On Si(001), each surface dimer can hold zero, one or two hydrogen atoms. Let $p_0$, $p_1$ and $p_2$ be the fractions of dimers in these states, and $\theta$ the fraction of occupied sites. If dimers don't interact with one another, their equilibrium can be found by crossing two curves. Counting atoms gives a straight line,

$$p_2-p_0=2\theta-1,$$

and mass action gives a bent one,

$$\frac{p_0p_2}{p_1^2}=\frac{1}{4}\,e^{E/kT},$$

where $E$ is the energy released when two singly occupied dimers become one empty and one full dimer. The curves below are calculated for 700 K ($kT=0.0603$ eV); about 0.25 eV is typical of the real surface, and the smaller energies serve as comparisons.

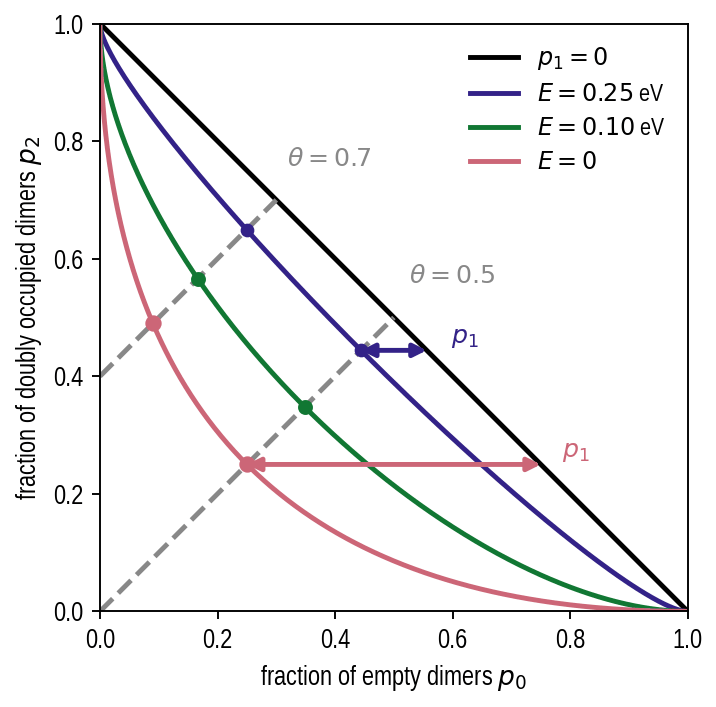

Each setting moves one curve. Changing $\theta$ shifts the dashed line parallel to itself; changing $E/kT$ bends the coloured curve, so heating at fixed positive $E$ carries it towards the salmon one, where atoms sit at random. The horizontal distance from a crossing to the black line is $p_1$. Pairing shortens it by moving the crossing up the dashed line, creating empty and full dimers in equal numbers.

The construction also runs backwards, from populations to energy. At the green dot for $\theta=0.5$, the distance to the black line is about 0.30, so $p_0=p_2\approx0.35$ and

$$E=2kT\ln\frac{2p_0}{p_1}\approx0.121\ \text{eV}\times\ln\frac{0.70}{0.30}\approx0.10\ \text{eV}.$$

The green dot on the other dashed line must return the same energy, within reading error.

Now compare the salmon and dark blue dots on each dashed line. Their horizontal positions tell how much pairing helps a molecule that needs an empty dimer. At $\theta=0.7$ the number of such dimers grows almost threefold; the corresponding ratio at $\theta=0.5$ is clearly smaller. The black line sets the ceiling: there $p_0=1-\theta$, against $(1-\theta)^2$ for random occupation, so the gain can never exceed $1/(1-\theta)$.